# Noise threshold of restoring majority logic

## Model and result

Each signal is the orientation of a bistable nanomagnet, labelled 0 or 1. A restoring gate sets an output magnet according to the majority of three input magnets, and thermal agitation can leave the output in the wrong orientation. The vote removes errors while the switching adds new ones. Three premises define the circuit.

1. **Gate noise.** A gate forms the majority of its inputs and then flips the result with probability $e$, where $0<e<1/2$. This probability is the same for every input pattern, and the flips of different gates are independent. A magnet keeps its state until it has been read.
2. **Wiring.** The gates form a tree with $n$ stages. Every signal feeds one gate, so the three inputs of a gate come from separate subtrees. The tree has $3^n$ starting magnets, called leaves, and one final output.
3. **Starting copies.** Each leaf holds a copy of the stored bit $b$ and is wrong with probability $p_0$, where $0\le p_0<1/2$. These errors are independent of each other and of the gate flips.

Let $p_n$ be the probability that a signal differs from $b$ after $n$ stages. A guess made by tossing a coin is wrong with probability $1/2$, so we say that the bit **survives** if $p_n$ tends to a limit below $1/2$. The letter $e$ denotes the gate error probability throughout, and the exponential function is written $\exp$.

**Result.** One stage turns an error probability $p$ into

$$p'=e+(1-2e)(3p^2-2p^3). \tag{1}$$

The bit survives if and only if $e<1/6$. In that case $p_n$ tends to

$$p^*=\frac12\left[1-\sqrt{\frac{1-6e}{1-2e}}\,\right], \tag{2}$$

whatever the value of $p_0$ in the stated range. For $e\ge 1/6$ it tends to $1/2$.

## Route 1: count errors and iterate

### The error after one gate

The three inputs of a gate are independent because their subtrees share no leaf and no gate. Let each be wrong with probability $p$. The vote is wrong if two inputs are wrong, which can happen in three ways, or if all three are wrong. Its error probability is therefore

$$h(p)=3p^2(1-p)+p^3=3p^2-2p^3.$$

The output is wrong if a wrong vote is left alone or a right vote is flipped. These cases exclude each other, so

$$F(p)=(1-e)\,h+e\,(1-h)=e+(1-2e)\,h(p).$$

This is Eq. (1), and the circuit obeys $p_{n+1}=F(p_n)$.

### Error levels that a stage leaves unchanged

A stage improves the signal when $F(p)-p$ is negative. Write this difference as

$$F(p)-p=e(1-2p)+(1-2e)\,[h(p)-p].$$

Since $h(p)-p=-p(1-p)(1-2p)$, both terms contain the factor $1-2p$:

$$F(p)-p=(1-2p)\,\big[e-(1-2e)\,p(1-p)\big]. \tag{3}$$

The first term in the bracket is the damage done by the gate, and the second is the repair done by the vote. One fixed point is $p=1/2$, for every $e$. Any other satisfies

$$p(1-p)=\frac{e}{1-2e}. \tag{4}$$

As $p$ goes from 0 to $1/2$, the product $p(1-p)$ rises from 0 to $1/4$. Equation (4) therefore has a root below $1/2$ if and only if $e/(1-2e)<1/4$, which is $e<1/6$. Completing the square gives

$$(1-2p)^2=1-\frac{4e}{1-2e}=\frac{1-6e}{1-2e}.$$

The smaller root is $p^*$ of Eq. (2). The larger root, $1-p^*$, describes the complementary bit held with the same reliability.

### Convergence

It remains to show that the sequence $p_n$ reaches the fixed point. The slope of the map is

$$F'(p)=6(1-2e)\,p(1-p), \tag{5}$$

which is positive for $0<p<1$. Thus $F$ preserves order, and a point on one side of a fixed point is mapped to the same side. In particular, $p_n$ stays below $1/2$.

**Case $e<1/6$.** For $p<p^*$ the bracket in Eq. (3) is positive, so $p<F(p)<p^*$. For $p^*<p<1/2$ it is negative, so $p^*<F(p)<p$. The sequence is monotone and bounded in both cases, and hence converges. Because $F$ is continuous, the limit is a fixed point. A rising sequence is bounded by $p^*$ and a falling one moves away from $1/2$, so the limit is $p^*$.

**Case $e\ge1/6$.** For every $p<1/2$ we have

$$(1-2e)\,p(1-p)<\frac{1-2e}{4}\le e.$$

The bracket is positive, and every stage makes the signal worse. The sequence rises to the fixed point $1/2$, even from perfect leaves. This proves the result.

### Rate of approach

Close to a fixed point, each stage multiplies the remaining deviation by the slope there. Equations (4) and (5) give

$$F'(p^*)=6e,\qquad F'(1/2)=\tfrac32(1-2e). \tag{6}$$

Both slopes equal 1 at $e=1/6$, where $p^*$ merges with $1/2$. At small $e$, expanding Eq. (2) gives $p^*=e+3e^2+O(e^3)$. The first term is the flip of the last gate, and the second is the chance that two of its three inputs were wrong.

## Route 2: follow the dependence on the stored bit

This route asks whether the final output still depends on $b$. It compares two runs of the circuit under the same noise, a method called coupling, and uses none of the steps of Route 1.

### Replace flips by resets

Let each gate be *reset* with probability $2e$. A reset gate ignores its inputs and outputs the toss of a fair coin, and any other gate outputs the true majority. Whatever the inputs are, the coin disagrees with the majority half the time. The output is thus flipped with probability $e$, as premise 1 requires. In the same way, replace each leaf by a fair coin with probability $2p_0$, and let it hold $b$ otherwise.

Now draw all resets and coins once and freeze them. Run this frozen circuit twice, first with $b=0$ and then with $b=1$. Each signal acquires a pair of values $(x_0,x_1)$, one from each run.

### Three kinds of signal

Majority is *monotone*: raising an input from 0 to 1 cannot lower the output. A reset gate has a constant output and is monotone too. Every leaf has $x_0\le x_1$, so every later signal does as well, and the pair $(1,0)$ cannot occur. Three kinds of signal remain:

- **live**, the pair $(0,1)$, which reproduces the stored bit;
- **stuck at 0**, the pair $(0,0)$;
- **stuck at 1**, the pair $(1,1)$.

Let $q_n$ be the probability, over the resets and coins, that a signal is live after $n$ stages. At the leaves, $q_0=1-2p_0$.

Majority is also *self-dual*: complementing all its inputs complements its output. Complementing every coin therefore turns each pair $(x_0,x_1)$ into $(1-x_1,\,1-x_0)$. This keeps live signals live and exchanges the two stuck kinds. The coins are fair, so each stuck kind has probability $(1-q_n)/2$.

A signal is wrong when it is stuck at the value opposite to $b$. Hence

$$p_n=\frac{1-q_n}{2}, \tag{7}$$

and survival means that $q_n$ has a positive limit.

### Passing a live signal through a gate

Consider a gate that is not reset. Two live inputs decide its vote regardless of the third. A single live input decides the vote if the other two are stuck at opposite values, and is outvoted if they are stuck at the same value. With no live input, the output is stuck.

For independent inputs, each live with probability $q$, the cases that give a live output are these:

| Inputs | Probability |
|---|---|
| three live | $q^3$ |
| two live, one stuck | $3q^2(1-q)$ |
| one live, two stuck at opposite values | $\tfrac32\,q(1-q)^2$ |

The entries add up to $(3q-q^3)/2$. The gate escapes a reset with probability $1-2e$, so

$$q_{n+1}=g\,q_n\left(1-\frac{q_n^2}{3}\right),\qquad g=\tfrac32(1-2e). \tag{8}$$

The gain $g$ is a product of three factors. There are 3 inputs through which a lone live signal can arrive, a chance $1/2$ that the other two cancel, and a chance $1-2e$ that the gate is not reset.

For $q=1-2p$, the expression $(3q-q^3)/2$ equals $1-2(3p^2-2p^3)$. Inserting this in Eqs. (7) and (8) gives Eq. (1).

### Deep trees with perfect leaves

First take $q_0=1$. We need one comparison rule: *replacing stuck signals by live ones cannot destroy a live final output.* Such a replacement lowers values or leaves them unchanged in the run with $b=0$. It raises values or leaves them unchanged in the run with $b=1$. By monotonicity, a final output $(0,1)$ remains $(0,1)$.

Draw resets and coins for a tree that extends indefinitely backwards from the final output. Cutting it $n$ stages back and attaching perfect leaves gives the $n$-stage circuit. In the circuit with $n+1$ stages, the signals at that cut are live or stuck, whereas in the $n$-stage circuit they are all live. By the comparison rule, a live output of the deeper circuit implies a live output of the shallower one.

It follows that $q_{n+1}\le q_n$, so $q_n$ has a limit $q_\infty\ge0$. Equation (8) keeps $q_n$ positive at every finite depth, and we may form the ratio

$$\frac{q_{n+1}}{q_n}=g\left(1-\frac{q_n^2}{3}\right)\le1.$$

There are two possibilities.

- If $q_\infty=0$, the ratio tends to $g$. The inequality then requires $g\le1$.
- If $q_\infty>0$, the ratio tends to 1. Then $q_\infty^2=3(1-1/g)$, which requires $g>1$.

These conditions on $g$ exclude each other and cover all its values. The bit therefore survives if and only if $g>1$, which is $e<1/6$, and then

$$q_\infty^2=3-\frac{2}{1-2e}=\frac{1-6e}{1-2e}.$$

Equation (7) turns this into Eq. (2).

### Imperfect leaves

Let $\tilde q_n$ be the live probability for a start $0<\tilde q_0<1$, and keep $q_n$ for perfect leaves. The comparison rule gives $r_n=\tilde q_n/q_n\le1$. By Eq. (8),

$$\frac{r_{n+1}}{r_n}=\frac{3-\tilde q_n^2}{3-q_n^2}\ge1.$$

So $r_n$ rises to a limit $r$ with $0<r\le1$, and the left side tends to 1. This forces $r^2q_\infty^2=q_\infty^2$. Either $q_\infty=0$ or $r=1$, and in both cases $\tilde q_n$ has the same limit as $q_n$. This completes the second proof.

Equation (8) also gives $q_n\le g^n$ for any start. For $e>1/6$, the probability that the output depends on the stored bit therefore falls at least geometrically with depth.

## The threshold as a magnet energy

Take a model gate whose output magnet reaches thermal equilibrium between its two orientations during a clock step and is then frozen. The orientation that agrees with the majority lies lower by an energy gap $\Delta$, assumed to be the same for every input pattern. At temperature $T$, with Boltzmann's constant $k_B$, the Boltzmann distribution gives

$$e=\frac{1}{1+\exp(\Delta/k_BT)}. \tag{9}$$

The condition $e<1/6$ becomes

$$\Delta>k_BT\ln5.$$

At 300 K this critical gap is 41.6 meV. The table lists the model's behaviour for five assumed gaps. Its last column is the slope from Eq. (6) at the limit that is reached.

| Gap $\Delta$ (meV) | Gate error $e$ | Limit of $p_n$ | Deviation factor per stage |
|---|---|---|---|
| 30 | 0.239 | 1/2 | 0.784 |
| 45 | 0.149 | 0.307 | 0.895 |
| 60 | 0.0894 | 0.124 | 0.536 |
| 100 | 0.0205 | 0.0218 | 0.123 |
| 200 | 4.36 × 10⁻⁴ | 4.37 × 10⁻⁴ | 0.00262 |

The first gate lies below the critical gap. The bound $q_n\le g^n$ shows that its live probability is under 0.01 after 19 stages. The other four gates preserve the bit. With the gap of 100 meV and a starting error of 0.3, Eq. (1) gives error probabilities of 0.228, 0.147, 0.0364 and 0.0218 after 1, 2, 4 and 8 stages.

Iterating Eq. (1) with the gate error of Eq. (9) gives the plotted $p_n$ as a function of the gap, at 300 K and with the same starting error $p_0$ = 0.3. The limit is $1/2$ up to the critical gap of 41.6 meV and falls along $p^*$ beyond it, and the approach to it is slow near that threshold. The curves cross where $p^*=p_0$: at larger gaps each stage lowers the error, while at smaller gaps each stage raises it, even in the narrow range where the bit still survives.

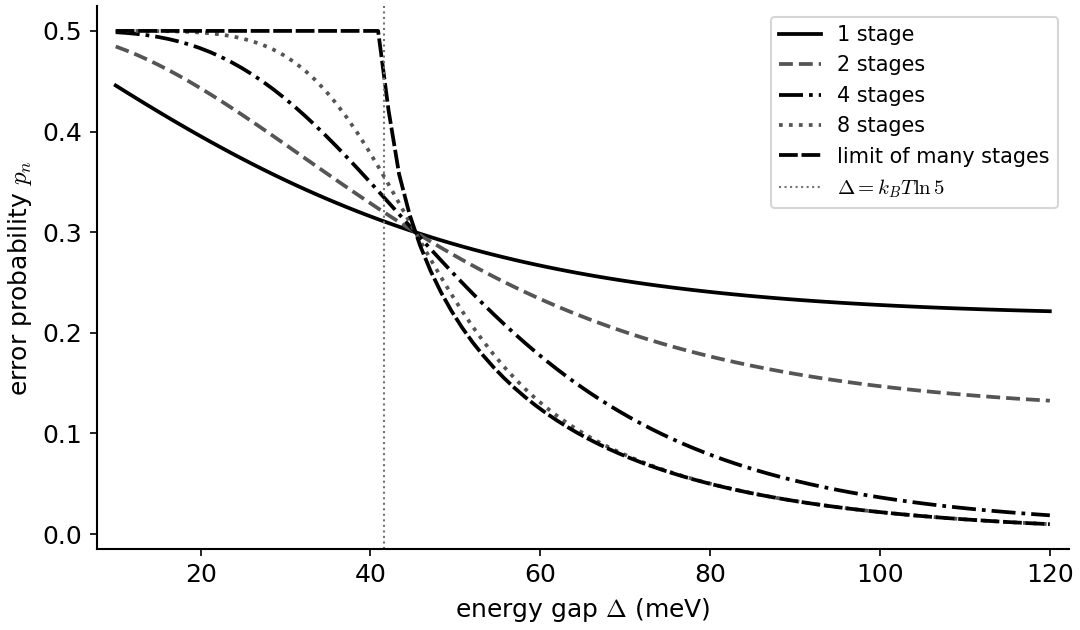

A design may also require $p^*\le p_t$ for a target $p_t<1/2$. Equation (9) gives $e/(1-2e)=1/[\exp(\Delta/k_BT)-1]$, and Eq. (4) then yields

$$\Delta\ge k_BT\,\ln\!\left[1+\frac{1}{p_t(1-p_t)}\right].$$

For a target of 10⁻⁹ at 300 K, the model needs a gap of 536 meV. This is 12.9 times the gap needed for survival.

## What each route assumes

### Both routes: independent inputs

Independence enters Route 1 through the binomial weights in $h(p)$, and Route 2 through the products in its table of cases. The tree supplies it at a cost of $3^n$ leaves and $(3^n-1)/2$ gates. The limit of many stages thus refers to a circuit that grows with $n$.

To see that this premise is needed, connect all three inputs of each gate to one magnet. The majority then equals that magnet's state, and $p'=e+(1-2e)p$. This gives

$$1-2p_n=(1-2e)^n(1-2p_0),$$

so the bit is lost for every $e$ in the stated range, including values below $1/6$.

### Route 1: one probability and an increasing map

Route 1 needs a single number $p$ to describe a stage. That holds when all inputs have the same error probability and the noise treats 0 and 1 alike. Its convergence proof needs $F$ to be continuous and increasing.

These requirements can be met even when the flip probability depends on the input pattern. Let it be $e_u$ for unanimous inputs and $e_s$ for split inputs, with $0<e_u\le e_s<1/2$. Counting zero to three wrong inputs gives

$$p'=e_u(1-p)^3+3e_s\,p(1-p)^2+3(1-e_s)\,p^2(1-p)+(1-e_u)\,p^3.$$

The slope of this map is $3(e_s-e_u)[p^2+(1-p)^2]+6(1-2e_s)p(1-p)$, which is positive for $0<p<1$. Equation (3) becomes

$$p'-p=(1-2p)\,\big[e_u-(1+e_u-3e_s)\,p(1-p)\big].$$

The bracket has a zero below $p=1/2$ if and only if $4e_u<1+e_u-3e_s$. By the same convergence argument, the bit survives if and only if

$$e_u+e_s<\frac13.$$

The threshold $1/6$ is the case $e_u=e_s$. For a second model magnet, let each input contribute an equal coupling energy, so that the gap is $\Delta$ for split inputs and $3\Delta$ for unanimous ones. Using Eq. (9) for each gap and solving $e_u+e_s=1/3$ gives a critical $\Delta$ of 0.951 $k_BT$, or 24.6 meV at 300 K.

### Route 2: resets and a monotone, self-dual gate

Route 2 needs the noise to be expressible as resets drawn without reference to the inputs. Its single reset probability $2e$ requires $e\le1/2$ and the same $e$ for every input pattern. Monotonicity of the gate excludes the pair $(1,0)$ and supplies the comparison rule. Self-duality, together with fair coins, makes the two stuck kinds equally likely and links $q_n$ to $p_n$.

The resets are a way of generating the flip statistics of premise 1, so the magnets need not undergo physical resets. Under these premises Route 2 obtains convergence by comparing circuits, without the slope of the map. It also identifies $1-2p^*$ as the probability that a chain of live signals connects the final output to the leaves, in the limit of a deep tree.